## Does the DEER kernel assume high temperature, and how large is the correction?

For two electron spins a distance $r$ apart, the DEER kernel is

$$K(t,r)=\int_0^1\cos[(1-3x^2)wt]\,dx=\frac{\cos(wt)\,C(z)+\sin(wt)\,S(z)}{z},\qquad z=\sqrt{\frac{6wt}{\pi}},$$

with $C(z)+iS(z)=\int_0^z e^{i\pi u^2/2}\,du$ and $w=\mu_0g_e^2\mu_B^2/(4\pi\hbar r^3)$, so that $w/2\pi$ is 52.04 MHz nm³ divided by $r^3$. Its transform is the Pake pattern, with singularities at $\pm w$ and edges at $\pm2w$.

Temperature appears nowhere. Has it been assumed away? I model an end-labelled polystyrene chain by a Gaussian distribution of $r$ with an assumed mean of 4 nm and an assumed standard deviation of 0.5 nm, cut at three standard deviations and renormalised. What changes if I cool the sample or raise the field?

## Answer

The kernel assumes that the pumped spin is equally likely to be up or down. Dropping this assumption leaves the in-phase signal unchanged and adds an out-of-phase signal proportional to that spin's polarisation.

**Premises**

Take isolated pairs of spins 1/2, an observer A and a pumped spin B, as point dipoles with $g=g_e$, without exchange or relaxation. The pairs are immobile and isotropically oriented; $x=\cos\theta$, where $\theta$ is the angle between the pair axis and the field. For a difference of resonance frequencies much larger than $w$, we drop the flip-flop terms. In the rotating frames, with offsets $\Omega_A$ and $\Omega_B$,

$$H/\hbar=\Omega_AS_{Az}+\Omega_BS_{Bz}+D\,S_{Az}S_{Bz},\qquad D=w(1-3x^2).$$

Pulses are instantaneous and act on one spin each. The pump inverts B with a probability $\lambda$ independent of distance, orientation and spin state. The signal $V$ is $\langle S_{Ax}+iS_{Ay}\rangle$ at the echo, divided by its value without the pump.

**Where the assumption enters**

The observer sequence is $\pi/2$, delay $\tau_1$, $\pi$, delay $\tau_1+\tau_2$, $\pi$, delay $\tau_2$, echo. The pump acts a time $t$ after the first echo, with $0\le t\le\tau_2$.

If B starts with quantum number $m=\pm1/2$, A precesses at $\Omega_A+Dm$ before the inversion and at $\Omega_A-Dm$ after it. Each observer $\pi$ pulse reverses the phase accumulated so far, so the final phase is

$$\begin{aligned}\phi&=(\Omega_A+Dm)[\tau_1-(\tau_1+t)]+(\Omega_A-Dm)[-(\tau_2-t)+\tau_2]\\&=-2mDt.\end{aligned}$$

A pumped pair therefore contributes $e^{-2imDt}$. The cosine in $K$ results from averaging the two values of $m$ **with equal weights**, which is the limit $h\nu\ll k_BT$, where $\nu$ is the resonance frequency of B.

**Dropping it**

Let the sequence start from thermal equilibrium, with the dipolar energy left out of the Boltzmann factor ($w\ll2\pi\nu$). The two spins are then uncorrelated, and the polarisation of A cancels in the normalisation of $V$. The Zeeman energy of B is $h\nu m$, so the states $m=\mp1/2$ have populations $(1\pm p)/2$, with

$$p=\tanh\frac{h\nu}{2k_BT}.$$

The average over $m$ becomes

$$\frac{1+p}{2}e^{iDt}+\frac{1-p}{2}e^{-iDt}=\cos Dt+ip\sin Dt.$$

For the orientational average, substitute $u=zx$, which turns $3wtx^2$ into $\pi u^2/2$:

$$\int_0^1e^{iDt}\,dx=\frac{e^{iwt}}{z}\,[C(z)-iS(z)].$$

The real part is $K$. Call the imaginary part $L$. With a bar for the average over distances, and with the unpumped fraction $1-\lambda$ included,

$$\boxed{V=1-\lambda+\lambda\left(\bar K+ip\bar L\right),\qquad L=\frac{\sin(wt)\,C(z)-\cos(wt)\,S(z)}{z}.}$$

The first correction in inverse temperature is thus $i\lambda\bar L\,h\nu/(2k_BT)$, and keeping the hyperbolic tangent sums all orders. Since $|L|\le1$, it obeys $|\operatorname{Im}V|\le\lambda p$ at every $t$.

The averages of $1-3x^2$ and of its cube are $0$ and $-16/35$. The new term therefore has no part linear in time and starts as $L\simeq\frac{8}{105}(wt)^3$.

**Effect on the Pake pattern**

Write $K+ipL=\int F(\omega)e^{i\omega t}\,d\omega$. Changing variable from $x$ to $\omega=D$ gives

$$F(\omega)=\frac{1+p}{2}f(\omega)+\frac{1-p}{2}f(-\omega),\qquad f(\omega)=\frac{1}{2\sqrt{3w(w-\omega)}}$$

for $-2w<\omega<w$, with $f=0$ elsewhere. The singularities and edges keep their positions. The branch singular at $+w$ now outweighs its mirror image by $(1+p)/(1-p)=e^{h\nu/k_BT}$.

The peak at $+w$ grows at the expense of the one at $-w$ as the pumped spin becomes polarised, and the shoulder reaching to $-2w$ grows with it. The curves show $wF$ against $\omega/w$ for a single distance: the symmetric Pake pattern at $p=0$, and the patterns at 94 GHz and 10 K ($p$ = 0.222) and at 263 GHz and 5 K ($p$ = 0.852). The peaks are true singularities, drawn with finite height only because the curves are sampled.

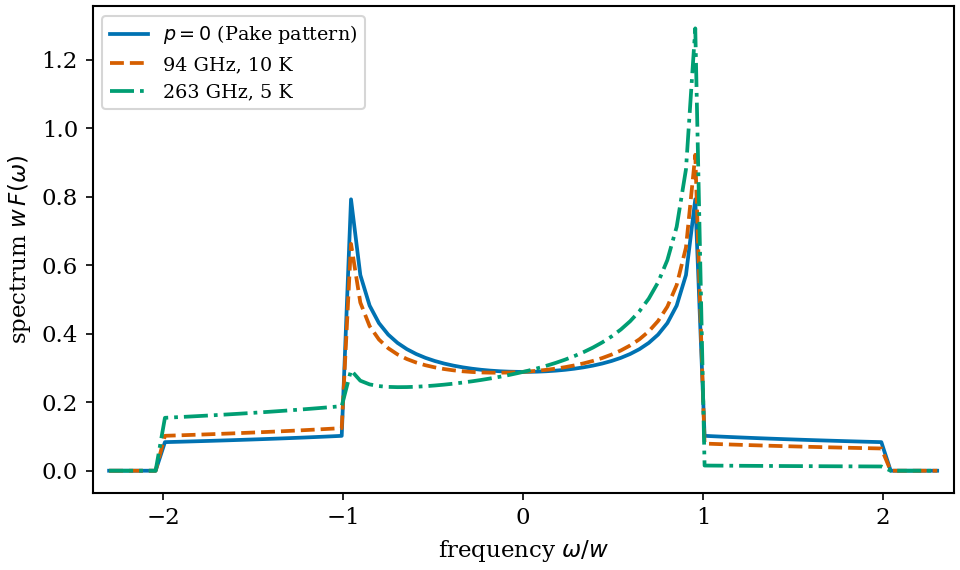

**Size for your chain**

At the mean distance, $w/2\pi$ is 0.813 MHz. Numerical integration over your Gaussian gives $\bar L$ = 0.0938, 0.213 and 0.154 at $t$ = 200, 400 and 600 ns.

Take $t$ = 400 ns, the largest of these three values, and an assumed $\lambda$ = 0.3. Then $\operatorname{Re}V$ = 0.728 at any temperature, and the model gives:

| $\nu$ (GHz) | $T$ (K) | $p$ | $\operatorname{Im}V$ | $\lvert V\rvert-\operatorname{Re}V$ |
|---|---|---|---|---|
| 34 | 50 | 0.0163 | 0.0010 | 7.4 × 10⁻⁷ |
| 94 | 10 | 0.222 | 0.014 | 1.4 × 10⁻⁴ |
| 263 | 5 | 0.852 | 0.054 | 0.0020 |

In the first row, the bound $\lambda p$ keeps the out-of-phase signal below one percent of the unpumped echo at all times. In the last row, it reaches 18 percent of the modulation depth $\lambda$ at the chosen time.

Under these premises, phasing the echo so that $V(0)$ is real and fitting $\operatorname{Re}V$ with $K$ introduces no polarisation error into the distance distribution. Fitting the magnitude adds the error in the last column, which to leading order in $p$ is $(\lambda p\bar L)^2/(2\operatorname{Re}V)$.